Dear colleague,

Take a model Al₂O₃/GaN gate stack with N independent, initially intact sites per area. Each site first releases hydrogen (rate k1), then traps it (rate k2); the trapped state is the counted defect. Neither step reverses, and the rates follow the gate voltage instantly. Stress A lasts tA, stress B lasts tB. Let D be the defect density after A then B, minus that after B then A.

**Where the order enters**

At early times, to leading order in the products of rate and time, A then B gives

N[½ k1A k2A tA² + k1A k2B tA tB + ½ k1B k2B tB²].

The middle term counts release under A followed by trapping under B. In the reverse order it becomes k1B k2A tA tB, and the squares stay. Hence

D = N(k1A k2B − k1B k2A) tA tB.

For arbitrary durations, define

gX = [exp(−k1X tX) − exp(−k2X tX)]/(k2X − k1X), X = A or B,

with the limit tX exp(−k1X tX) at equal rates. Stress X alone leaves a fraction k1X gX released but untrapped. After A then B this fraction is

k1A gA exp(−k2B tB) + k1B gB exp(−k1A tA).

The intact fraction is the same in both orders, so exchanging the labels and subtracting gives

D_full = N(k1A k2B − k1B k2A) gA gB.

For positive rates and durations gA and gB are positive. The order is therefore irrelevant if and only if k1A/k2A = k1B/k2B.

**Question**

Let k1 = κ1 exp[γ1(V − V0)] and k2 = κ2 exp[γ2(V − V0)]. The assumed parameters are N = 10¹³ cm⁻², κ1 = 10⁻⁵ s⁻¹, κ2 = 2 × 10⁻⁵ s⁻¹, γ1 = 2 V⁻¹, γ2 = 1 V⁻¹ and V0 = 3 V. The stresses are VA = 4 V for 300 s and VB = 3 V for 300 s. How does D respond if, starting from these values each time,

1. tA rises to 600 s;
2. VA rises to 4.5 V;
3. VB rises to 3.8 V;
4. γ1 falls to an assumed 0.5 V⁻¹?

**Reasoning**

D has the sign of (γ1 − γ2)(VA − VB), so it starts positive: A first creates more defects.

1. Both cross terms are proportional to tA. The early-time D doubles.
2. The positive term grows by exp(γ1 δV), the negative one by the smaller exp(γ2 δV), where δV is the rise in VA. D grows by more than exp(γ1 δV) = 2.72.
3. D stays positive, but now the negative term grows faster, and D must vanish at VB = VA. Two tendencies compete, so the direction of the change needs calculation.
4. Trapping becomes the more voltage-sensitive step. D turns negative: B first creates more defects.

**Calculation**

The starting value is D = 8.41 × 10⁸ cm⁻² (D_full = 8.21 × 10⁸ cm⁻²). The changes give:

1. D = 1.68 × 10⁹ cm⁻², a factor 2 (D_full = 1.61 × 10⁹ cm⁻²).
2. D = 2.81 × 10⁹ cm⁻², a factor 3.34 (D_full = 2.68 × 10⁹ cm⁻²).
3. D = 5.37 × 10⁸ cm⁻², a factor 0.638 (D_full = 5.19 × 10⁸ cm⁻²). Setting ∂D/∂VB = 0 puts the maximum at VB = VA − ln(γ1/γ2)/(γ1 − γ2) = 3.31 V. The new VB lies beyond it, and D has fallen below its starting value.
4. D = −1.93 × 10⁸ cm⁻², a factor −0.229 (D_full = −1.90 × 10⁸ cm⁻²). The sign has reversed.

For γ1 = 2 V⁻¹ the early-time D stays positive and passes through a maximum as VB rises from 3 V towards VA, whereas for γ1 = 0.5 V⁻¹ it is negative and only shrinks in magnitude. Both curves are plotted against VB with VA = 4 V, tA = 300 s, tB = 300 s and the other parameters at their starting values.

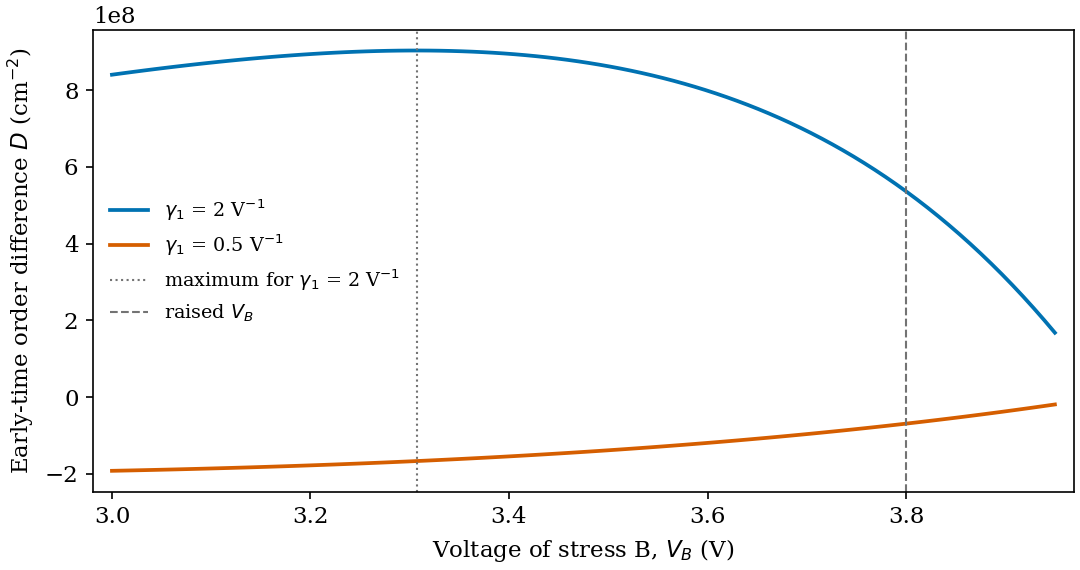

